An electron moves in the silicon channel of a transistor, 1.5 nm from an empty trap in the oxide. The gate field is switched on, the electron is caught, the field is switched off, and the electron comes back. The curves come from a model at 450 K in which the lattice round the trap is a single spring, equally stiff whether the trap is empty or filled. Follow the letters from A to E.

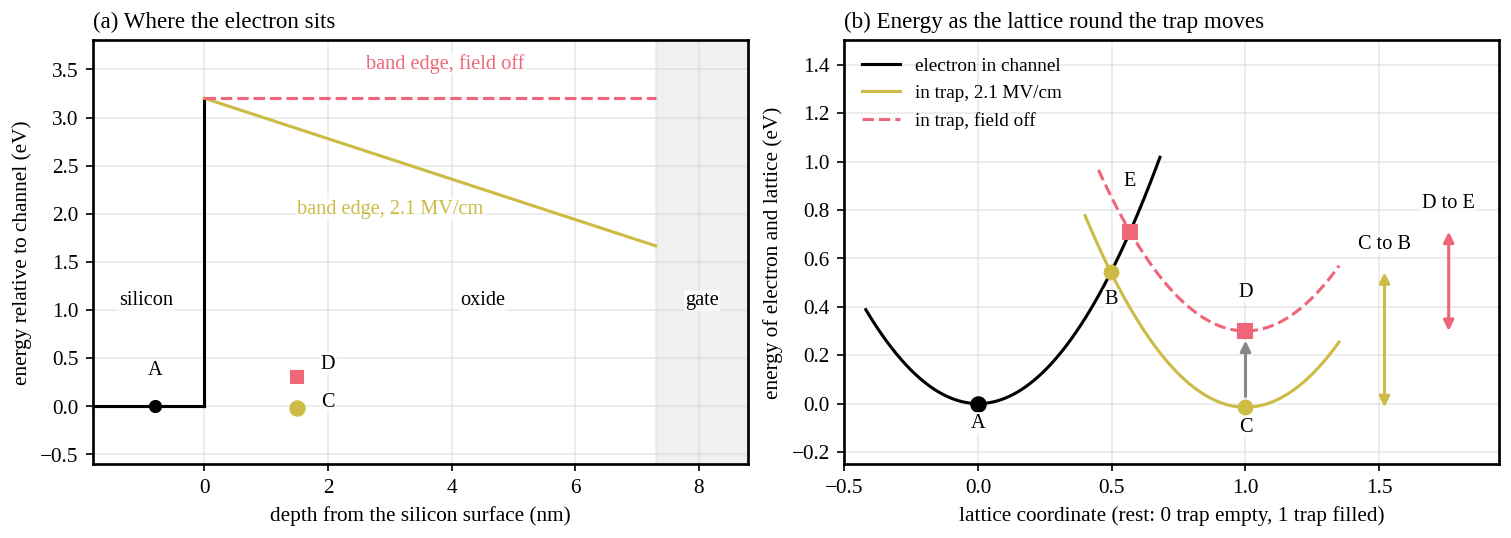

**A, panel (a).** The electron starts at the channel's energy. Above the trap's position, the yellow band edge lies nearly 3 eV higher, far out of reach of heat at 450 K. The electron has to tunnel, and tunnelling needs a level of equal energy on the other side.

**B, panel (b).** Here the black and yellow curves meet: for this one distortion of the lattice, the total energy is the same with the electron in the channel or in the trap. Heat has pushed the atoms, not the electron, up from A. This hill appears nowhere in panel (a), yet together with tunnelling it makes the electron wait about 5 s on average to be caught.

**C, panel (b).** Once the trap is filled, the atoms relax to a new rest position, and the energy of the descent from B becomes vibration. The electron now sits almost level with where it began.

**The grey arrow.** The field goes off. The atoms stay where they are, so the step is vertical. The trap level rises by the field times the depth, $0.21\ \text{V/nm} \times 1.5\ \text{nm}$, or about 0.32 eV for one electron.

**D, both panels.** The channel now lies clearly below the electron, but it still can't simply drop back: in panel (b), D is the bottom of a valley.

**The two double arrows.** Compare their lengths. The way out has become shorter by only about half of the level's rise, because the crossing has also climbed, along the black curve from B to E. Divide the difference in length by $k_BT = 0.039$ eV ($k_B$ is Boltzmann's constant, $T$ the temperature) and take the exponential: that is the factor by which escape speeds up. The mean stay in the trap falls from about 8 s to under 0.2 s.

**E, then down the black curve to A.** The electron tunnels home and the atoms relax again. Now do the accounts for the lattice. Add the two descents, B to C and E to A, and subtract the two climbs, A to B and D to E. What remains is the height between C and D. The electron and the atoms are back where they started, so this surplus heat was paid for by the circuit that switched the gate.

Timing: the run behind this took 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
